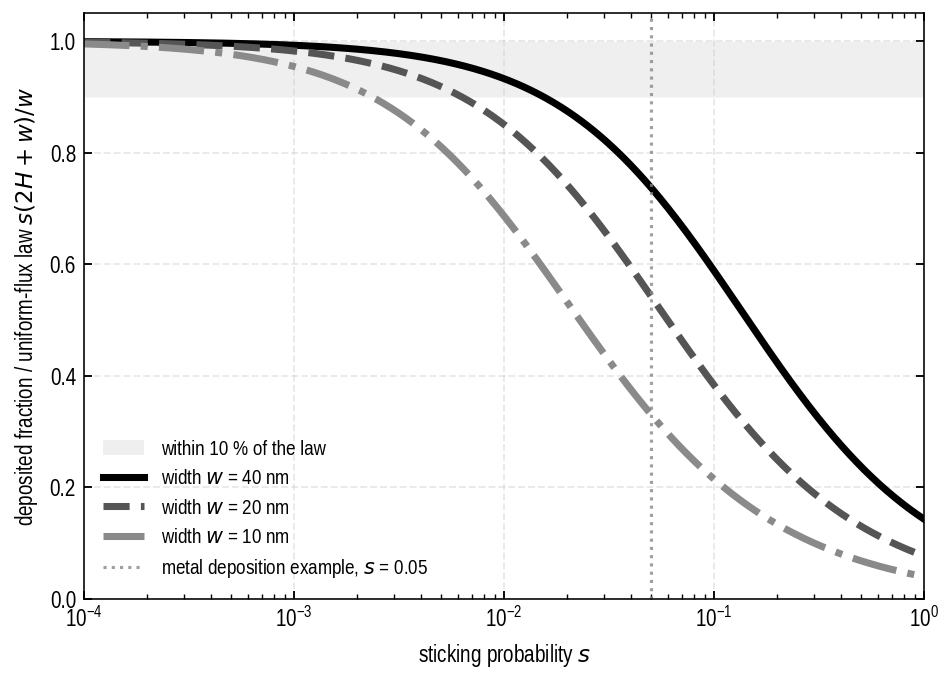

Picture a long trench, 120 nm deep, cut into a flat surface. Gas molecules enter through the opening and fly from wall to wall without meeting each other. At each hit a molecule sticks with probability $s$; otherwise it leaves in a fresh random direction. The curves are calculated for this model, with walls that stay fixed.

**Start with no sticking.** The gas fills the trench evenly, so each nanometre of wall or floor is hit as often as each nanometre of opening. With depth $H$ and width $w$, an entering molecule therefore makes on average

$$N=\frac{2H+w}{w}$$

hits before it escapes. This is 7 for the widest trench and 25 for the narrowest.

**Add a little sticking.** If each hit captures a molecule with probability $s$, the fraction deposited should be $sN$. That is the simple law, and on the left all three curves lie close to 1.

**Now count more carefully.** A molecule can stick only once, but the law also counts the hits it would have made afterwards. The larger $s$ is, the more of these cancelled hits there are, so the curves fall.

**Check the right edge.** At $s=1$ every molecule sticks at its first hit. The true fraction is 1 and the law says $N$, so each curve must end at $1/N$. Use the end of the dashed curve to find $N$ for 20 nm, then check it with the formula.

**Find the useful range.** Follow each curve to where it leaves the grey band. The law is good to 10% up to $s\approx0.015$ for the solid curve, but only to about 0.002 for the dash-dotted one. There the law predicts deposits of

$$0.015\times7\approx0.1 \quad\text{and}\quad 0.002\times25=0.05.$$

So a small predicted deposit is not by itself a guarantee. In the narrow trench many molecules soon escape, while a few wander deep and supply a large share of the hits. Those few are the likeliest to be caught early, which cancels many hits at once.